LIGAND-FIELD PARAMETERS FROM AN EFFECTIVE HAMILTONIAN

Conventions. All bases are orthonormal. Spin–orbit coupling and magnetic fields are left out and the orbitals are real, so Hamiltonian matrices are real and symmetric. A dagger marks the adjoint, and the norm of a matrix Z is given by ‖Z‖² = tr Z†Z. The five d orbitals are θ = z², ε = x²−y², ξ = yz, η = zx and ζ = xy. In an octahedron with its ligands on the axes, θ and ε form the set e, and ξ, η, ζ form the set t. The parity label g is dropped, and Δ is the energy of e minus that of t. Angular momenta are in units of ħ.

Margin 1, beside "the ligands act through a 5 × 5 matrix"

Problem 1. A one-electron Hamiltonian h acts on five d orbitals i, j and on ligand orbitals k. Its ligand block is diagonal, with energies E_k. Eliminate the ligand orbitals, and find what is lost when the result is made independent of energy.

Solution. Let an eigenvector of energy E have d coefficients a_j and ligand coefficients c_k. For E different from every E_k, the ligand rows of the eigenvalue equation give

c_k = Σ_j h_kj a_j/(E − E_k).

Putting this into the d rows gives V(E)a = Ea, with

V_ij(E) = h_ij + Σ_k h_ik h_kj/(E − E_k).

Nothing has been dropped, but each root has its own matrix. To get one matrix for all five, write h_ij = E_d δ_ij + u_ij. Count the couplings h_ik as first order and the direct field u_ij as second order, and hold the gaps E_d − E_k fixed and nonzero. The five d-like roots then differ from E_d in second order. The sum over k is itself of second order, so replacing E by E_d changes it in fourth order. Up to that error,

V_ij = h_ij + Σ_k h_ik h_kj/(E_d − E_k).  (1)

The loss can be written out for one d level lying D > 0 above one ligand level, with coupling b and u = 0. The shift s = E − E_d obeys s = b²/(D + s), and the ratio of ligand to d coefficient is b/(D + s). The shift and the d weight w of the normalised upper state are therefore

s = [√(D² + 4b²) − D]/2,  w = (D + s)/(D + 2s).  (2)

Equation (1) gives the shift b²/D. Since b² = Ds + s², this exceeds s by s²/D.

Margin 2, beside "donors have positive e parameters"

Problem 2. Derive the angular overlap parameters from (1), find what fixes their signs, and obtain Δ for six equal ligands at the corners of an octahedron.

Solution. Take one ligand with cylindrical symmetry about the bond. Orbitals of different type λ = σ, π, δ about this axis do not couple, so V is diagonal in the frame of the bond. Measured from E_d, its elements are

e_λ = u_λ + Σ_k β_kλ²/(E_d − E_k),  (3)

where β_kλ couples the d orbital of type λ to ligand orbital k. The numerators are squares, so orbital phases drop out and each term has the sign of its gap. A donor level, meaning one below E_d, contributes positively. An acceptor level, above E_d, contributes negatively. If u_λ = 0 and all coupled levels of type λ lie on one side of E_d, the order of the levels fixes the sign of e_λ.

For several ligands, assume that orbitals on different ligands do not couple and that u is a sum of single-ligand terms. Each k then belongs to one ligand L, and (1) becomes

V_ij = E_d δ_ij + Σ_L Σ_μ e_μ F_iμ(L) F_jμ(L).

Here μ runs over the five d functions in the frame of bond L, and F_iμ(L) is the overlap of such a function with orbital i.

In the octahedron take e_δ = 0. For a ligand on the z axis the σ function is θ and the π functions are ξ and η. By symmetry every ligand thus adds e_σ to the trace of V over e and 2e_π to the trace over t. Within each set V is a multiple of the unit matrix, so the e level rises by 6e_σ/2 and the t level by 12e_π/3:

Δ = 3e_σ − 4e_π.  (4)

If each ligand has one σ orbital and one π pair, the same count applies to the matrix Σ_k h_ik h_kj. Each e orbital then couples to one normalised ligand combination with b² = 3β_σ², and each t orbital to one with b² = 4β_π².

Margin 3, beside "project the states on the model space"

Problem 3. Take n orthonormal eigenstates Ψ_m of a Hamiltonian for one or many electrons, and collect their energies in a diagonal matrix E. A model space has n basis functions Φ_μ, and the matrix of projections X_μm = ⟨Φ_μ|Ψ_m⟩ is invertible. Construct a Hermitian matrix with these energies whose eigenvectors are as close as possible to the columns of X. Compare it with (1).

Solution. The matrix XEX⁻¹ has the required eigenvalues. The projections, however, have the overlap matrix S = X†X, and XEX⁻¹ equals its adjoint if and only if S commutes with E. Since X is invertible, S is positive definite and has a positive square root. Define U = XS^(−1/2). Then U†U = 1, and the des Cloizeaux matrix

H_eff = UEU† = X(X†X)^(−1/2) E (X†X)^(−1/2) X†  (5)

is Hermitian and has the eigenvalues E.

To see that U is the closest choice, take any unitary W and use X = US^(1/2):

‖W − X‖² = n + tr S − 2 Re tr(W†U S^(1/2)).

In the eigenbasis of S the last trace is a sum of diagonal elements of the unitary matrix W†U, each multiplied by a positive number. No such element exceeds 1 in modulus, so the distance is least for W†U = 1.

The phases of the Ψ_m do not matter. Changing them, or mixing degenerate states, replaces X by XT, with T unitary and commuting with E. Then U becomes UT and (5) is unchanged.

In Problem 1 the columns of X are the d parts of the five d-like eigenvectors. Each satisfies V(E_m)a = E_m a, so XEX⁻¹ equals the matrix (1) up to fourth order. Using U† = U⁻¹, write (5) as

H_eff = E_d + X S^(−1/2) (E − E_d) S^(1/2) X⁻¹.

Both S − 1 and E − E_d are of second order, so the two factors containing S make a difference in fourth order. Hence (1) is the second-order form of (5). Equation (5) itself needs no small parameter.

Margin 4, beside "the fit is linear"

Problem 4. The ligand-field model has N electrons in five d orbitals with a common radial function. Fit it to a given real H_eff by least squares. For N = 3, find how many parameters the fit determines.

Solution. The repulsion in such a shell depends on the Condon–Shortley integrals F₀, F₂, F₄, or on Racah's combinations A = F₀ − 49F₄, B = F₂ − 5F₄ and C = 35F₄. Let Ê_ij move an electron from orbital j to orbital i, summed over spin. The model is

H_LF = Σ_ij V_ij Ê_ij + A O_A + B O_B + C O_C,  (6)

where the Slater–Condon rules fix the matrices of Ê_ij, O_A, O_B and O_C. A real symmetric V has 15 independent elements. Every matrix element of (6) is therefore linear in 18 parameters.

List the elements of H_eff in a vector y and the parameters in a vector p. Let each column of a matrix M list, in the same order, the elements of the operator that multiplies one parameter. Then ‖H_eff − H_LF‖² = ‖y − Mp‖², and setting the gradient to zero gives

M†Mp = M†y.

With all 18 columns M†M is singular. Indeed Σ_i Ê_ii = N and O_A = N(N − 1)/2 are both multiples of the unit matrix. For N > 1, adding κ to every V_ii and −2κ/(N − 1) to A leaves H_LF unchanged. We remove this freedom by the convention tr V = 0, so that A carries the zero of energy.

For N = 3 take the 10 × 5 = 50 determinants with spin projection 1/2. They span one component of each of 10 quartets and 40 doublets. Racah's term energies include

⁴F: 3A − 15B,  ⁴P: 3A,
²G: 3A − 11B + 3C,  ²F: 3A + 9B + 3C.  (7)

Suppose that H_LF = 0 with tr V = 0, and average this equation over all orbital rotations. The repulsion is invariant, while a traceless V averages to zero by Schur's lemma. The energies (7) must then vanish, which gives A = B = C = 0. What remains is the one-electron term. In the eigenbasis of V, with eigenvalues v_i, it requires 2v_i + v_j = 0 for all i ≠ j, so V = 0. The remaining 17 columns are thus independent, and

p = (M†M)⁻¹M†y.  (8)

The lost parameter has a consequence for (4). Adding 4κ to e_σ and 3κ to e_π raises all five octahedral levels by 12κ, which A can absorb. The fit determines 3e_σ − 4e_π, but neither parameter separately.

Margin 5, beside "the residual measures the failure of the model"

Problem 5. Find what the residual r = y − Mp bounds and what it misses. Then find its source when the states come from a CASSCF(3,5) calculation.

Solution. The normal equations say that M†r = 0. For any other parameter set p′ it follows that

‖y − Mp′‖² = ‖r‖² + ‖M(p′ − p)‖².

So r vanishes if and only if H_eff has the form (6). For two Hermitian n × n matrices with eigenvalues in ascending order, the Hoffman–Wielandt theorem bounds the sum of squared eigenvalue differences by the squared norm of the matrix difference. Hence

√[Σ_m (E_m − E_m,fit)²/n] ≤ R,  with R = ‖r‖/√n.  (9)

On the other hand, adding a vector Mq to y changes p by q and leaves r as it was. An effect that has the form of a ligand-field operator enters the parameters and leaves no trace in R.

A CASSCF(3,5) wavefunction distributes three electrons in all possible ways over five active orbitals, outside a doubly occupied core. We take one orbital set common to all states, as in state averaging, and require it to have the symmetry of the complex. In an octahedron each active orbital is matched with the d orbital of the same symmetry, and its sign is chosen to make their overlap positive.

Take the determinants of active orbitals as the model basis. The 50 states then lie wholly in the model space, so X is unitary and S = 1. Equation (5) reduces to XEX†, which is the configuration-interaction (CI) matrix. The core energy is a constant. Kinetic energy, nuclear attraction and the field of the core form a real symmetric 5 × 5 matrix. Both have the form (6), so any residual comes from the two-electron integrals of the active orbitals.

Margin 6, beside "the matrix elements are known"

Problem 6. For octahedral d³, find the elements of (6) among the ten quartet states and the doublets ²A₁ and ²A₂. Keep apart the repulsion of tt, te and ee pairs.

Solution. With tr V = 0, the t level lies at −2Δ/5 and the e level at 3Δ/5.

Two d electrons of parallel spin are in ³F, of energy A − 8B, or in ³P, of energy A + 7B. In these terms l₁·l₂ is 0 and −5, so their repulsion equals A − 8B − 3B l₁·l₂. Real orbitals have no diagonal elements of l. In a determinant the exchange part is therefore left, and the pair i, j has the energy

A − 8B + 3B Λ_ij,  with Λ_ij = Σ_α |⟨i|l_α|j⟩|²,

where α runs over x, y, z. Applying l = −i r × ∇ to the five functions gives Λ = 1 for any two t orbitals and for ξε and ηε. It gives Λ = 3 for ξθ and ηθ, Λ = 4 for ζε, and Λ = 0 for ζθ and θε.

Quartet energies do not depend on the spin projection, so take all spins parallel. The determinant |ξηζ| is ⁴A₂, and |ξηε| is a component of ⁴T₂. The determinants |ξηθ| and |ζθε| are matching components of two ⁴T₁ states, called a and b. Adding three pair energies gives each diagonal element, and for a and b the sums are 3A − 3B and 3A − 12B. At Δ = 0 this 2 × 2 block must have the eigenvalues 3A − 15B and 3A of (7), so its off-diagonal element has the square 36B². We choose the relative phase that makes it +6B. It exchanges the pair ξη for ζε, so its integrals contain three t orbitals and one e orbital.

The doublet terms of d³ are ²P, two ²D, ²F, ²G and ²H. Their octahedral reduction contains A₁ once, in ²G, and A₂ once, in ²F, so (7) gives the repulsion in both states. Both belong to the configuration t²(¹E)e, because E × E = A₁ + A₂ + E. The ¹E pair has a component (ξ² − η²)/√2. Its energy is the self-repulsion A + 4B + 3C less the exchange integral 3B + C, that is A + B + 2C. The rest of each term energy belongs to the te pairs.

With the kind of pair written behind each bracket, the elements are

⁴A₂:  y₁ = 3A − 6Δ/5 + (−15B)tt
⁴T₂:  y₂ = 3A − Δ/5 + (−5B)tt + (−10B)te
⁴T₁, aa:  y₃ = 3A − Δ/5 + (−5B)tt + (2B)te
⁴T₁, bb:  y₄ = 3A + 4Δ/5 + (−4B)te + (−8B)ee
⁴T₁, ab:  y₅ = 6B
²A₁:  y₆ = 3A − Δ/5 + (B + 2C)tt + (−12B + C)te
²A₂:  y₇ = 3A − Δ/5 + (B + 2C)tt + (8B + C)te.  (10)

In the 12 × 12 matrix these seven elements occur 1, 3, 3, 3, 6, 1 and 1 times.

Margin 7, beside "solve the normal equations"

Problem 7. Let y₁ to y₇ now be the elements of a CASSCF(3,5) matrix H_eff of octahedral symmetry. Obtain them from the energies and CI vectors, and carry out (8) for these twelve states.

Solution. Spin and spatial symmetry decouple the twelve states from the other 38 doublets. From here on the fit is defined on this block, with equal weight for each of its matrix elements, and n = 12.

The elements y₁, y₂, y₆ and y₇ are state energies. Let the lower ⁴T₁ state have the energy E₋ and the CI vector (cos φ, −sin φ) in the basis a, b. The upper one has the energy E₊ and the vector (sin φ, cos φ). Equation (5) gives

y₃ = E₋ cos²φ + E₊ sin²φ,
y₄ = E₋ sin²φ + E₊ cos²φ,
y₅ = (E₊ − E₋) sin φ cos φ.  (11)

The CI vector thus supplies one datum beyond the six energies.

The 13 traceless components of V other than Δ belong to representations that are not totally symmetric. Their columns are orthogonal to every matrix of octahedral symmetry, so the fit sets them to zero. Replace A and C by the mean quartet energy Q = 3A − 21B/2 and the mean energy of the two doublets, Q′ = 3A − Δ/5 − B + 3C. The columns of M read from (10) become

Q:  (1, 1, 1, 1, 0, 0, 0)
Q′:  (0, 0, 0, 0, 0, 1, 1)
Δ:  (−6, −1, −1, 4, 0, 0, 0)/5
B:  (−9, −9, 15, −3, 12, −20, 20)/2.

When each row is counted as often as it occurs, these columns are orthogonal, with squared norms 10, 2, 18/5 and 1345/2. So M†M is diagonal, and (8) gives

Q = (y₁ + 3y₂ + 3y₃ + 3y₄)/10,  Q′ = (y₆ + y₇)/2,
Δ = (−2y₁ − y₂ − y₃ + 4y₄)/6,
B = (−9y₁ − 27y₂ + 45y₃ − 9y₄ + 72y₅ − 20y₆ + 20y₇)/1345,
C = (Q′ − Q + Δ/5 − 19B/2)/3.  (12)

Seven data and four parameters leave three conditions. By (10), each of

B₁ = (y₃ − y₂)/12,  B₂ = y₅/6,
B₃ = (y₇ − y₆)/20,  B₄ = (y₁ − 2y₂ + y₄)/3

equals B in the ligand-field model. Conversely, if the four agree, y₁ and y₂ fix A and Δ, y₆ fixes C, and the other elements are reproduced. The residual vanishes if and only if B₁ = B₂ = B₃ = B₄.

Margin 8, beside "covalency reduces B"

Problem 8. Build a model active space on the following assumptions, which take the place of the orbital optimisation. Each ligand has one σ orbital and one π pair, all lying D below E_d, and u = 0. The one-electron Hamiltonian includes the field of the core. The active orbitals are the upper states of (2), with shifts s_e, s_t and d weights w_e, w_t. Every pair of active electrons has the same repulsion constant A₀. The remaining part of each two-electron integral is that of a free ion with positive parameters B₀ and C₀, multiplied by the d coefficients of its four orbitals. Find the fitted Δ, B and C, and the condition for r = 0.

Solution. The orbital splitting is Δ₀ = s_e − s_t, and the d coefficients are √w_e and √w_t. Define

B_t = w_t² B₀,  C_t = w_t² C₀,  ρ = √(w_e/w_t).

Each e orbital in an integral brings one factor ρ relative to a t orbital. Up to a constant on the diagonal, the CI matrix is therefore (10) with A₀, Δ₀, B_t, C_t in place of A, Δ, B, C. The te brackets are multiplied by ρ², the ee bracket by ρ⁴, and y₅ by ρ. Inserting these elements in (12) gives

Δ = Δ₀ + (4/3)B_t(1 − ρ²)(5 + 4ρ²),
B = B_t(45 + 432ρ + 796ρ² + 72ρ⁴)/1345,
3C = (2 + ρ²)C_t + (55 + 16ρ² + 24ρ⁴)B_t/10 + (Δ − Δ₀)/5 − 19B/2.  (13)

Here B₁ = ρ²B_t and B₂ = ρB_t, so a vanishing residual requires ρ = 1. At ρ = 1 the matrix has the form (10), with Δ = Δ₀, B = B_t and C = C_t, so this condition is also sufficient. Equal mixing of e and t, however strong, reduces B and C and leaves no residual. In this model the residual arises from the difference between the two weights.

For ρ < 1, equation (13) gives B < B_t and Δ > Δ₀. Part of the repulsion then has the form of an octahedral field and is counted in Δ. The excitation energy from ⁴A₂ to ⁴T₂, which equals Δ in (10), becomes

y₂ − y₁ = Δ₀ + 10B_t(1 − ρ²).

Margin 9, beside "CASSCF(3,5) from CrF₆³⁻ to CrBr₆³⁻"

Problem 9. Octahedral CrF₆³⁻, CrCl₆³⁻ and CrBr₆³⁻ contain chromium(III), with three electrons in five d-like orbitals. Let three models I, II and III of the kind built in Problem 8 stand for this series. All their parameters are assumed, so the results belong to the models and are not data for the real ions. Assume B₀ = 0.14 eV and C₀ = 0.52 eV throughout, and the following gaps and couplings.

Quantity | I | II | III
D (eV) | 10 | 7 | 6
β_σ (eV) | 3.0 | 2.4 | 2.2
β_π (eV) | 1.2 | 1.0 | 0.9

Find the states, extract Δ, B and C, and compare Δ with the angular overlap value and with the orbital splitting.

Solution. All ligand levels lie below E_d and u = 0, so (3) gives positive parameters e_λ = β_λ²/D. Equation (2), with b² = 3β_σ² for e and b² = 4β_π² for t, gives the orbital splitting and the weights.

Quantity | I | II | III
e_σ (eV) | 0.900 | 0.823 | 0.807
e_π (eV) | 0.144 | 0.143 | 0.135
3e_σ − 4e_π (eV) | 2.124 | 1.897 | 1.880
Δ₀ (eV) | 1.665 | 1.403 | 1.351
w_e | 0.847 | 0.822 | 0.809
w_t | 0.951 | 0.934 | 0.929
ρ | 0.944 | 0.938 | 0.933

In each model 3e_σ − 4e_π exceeds Δ₀. By Problem 1 the excess is (s_e² − s_t²)/D.

Diagonalising the CI matrix of Problem 8 gives the energies and the mixing angle, with tan 2φ = 2y₅/(y₄ − y₃). The energies are measured from ⁴A₂, so that A₀ drops out.

Quantity | I | II | III
⁴T₂ (eV) | 1.803 | 1.550 | 1.506
⁴T₁, E₋ (eV) | 2.740 | 2.393 | 2.326
⁴T₁, E₊ (eV) | 4.390 | 3.898 | 3.802
²A₁ (eV) | 3.696 | 3.374 | 3.309
²A₂ (eV) | 5.950 | 5.524 | 5.413
φ (rad) | 0.526 | 0.576 | 0.580

Equation (11) turns these data into matrix elements, and (12) turns the elements into parameters. Subtracting the fitted matrix (10) gives r and hence R.

Quantity | I | II | III
Δ (eV) | 1.823 | 1.570 | 1.527
B (meV) | 114.7 | 109.6 | 107.4
C (meV) | 473 | 457 | 452
C/B | 4.12 | 4.17 | 4.20
Δ − Δ₀ (meV) | 158 | 167 | 176
R (meV) | 25.2 | 26.5 | 27.9

From I to III the fitted Δ, B and C all fall, while ρ moves away from 1 and R grows. In each model C/B exceeds the free-ion ratio 3.71. Equal weights would have left this ratio unchanged, so the increase comes from the unequal mixing of e and t.

In model I the fitted matrix reproduces the twelve energies with a root-mean-square error of 25.13 meV, within the bound R = 25.19 meV of (9). Its Δ lies 19.6 meV above the excitation energy from ⁴A₂ to ⁴T₂, a difference that a vanishing residual would exclude.

In all three models Δ − Δ₀ is more than five times R. This shift lies along a column of M, so by Problem 5 it does not enter the residual. R bounds the root-mean-square error of the fitted energies, but it does not bound the distance between the fitted Δ and the orbital splitting.

The plot below shows Δ − Δ₀, the shift y₂ − y₁ − Δ₀ of the ⁴T₂ excitation energy, and R as β_σ is varied, with D = 10 eV, β_π = 1.2 eV, B₀ and C₀ held as in model I. All three vanish at β_σ = 2β_π/√3 = 1.39 eV, where e and t mix equally and ρ = 1. The two shifts change sign there, and on either side they grow in magnitude much faster than R.

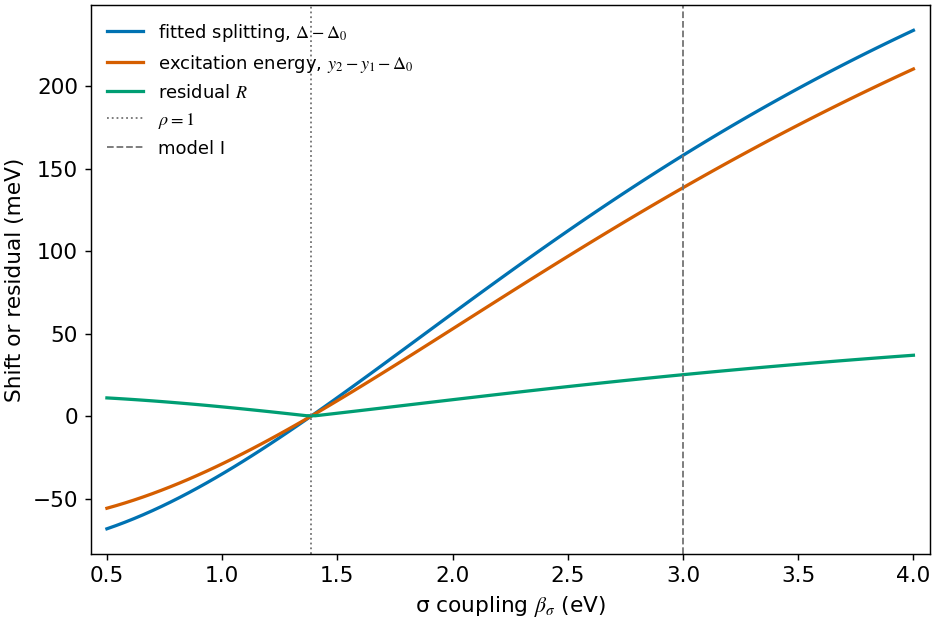

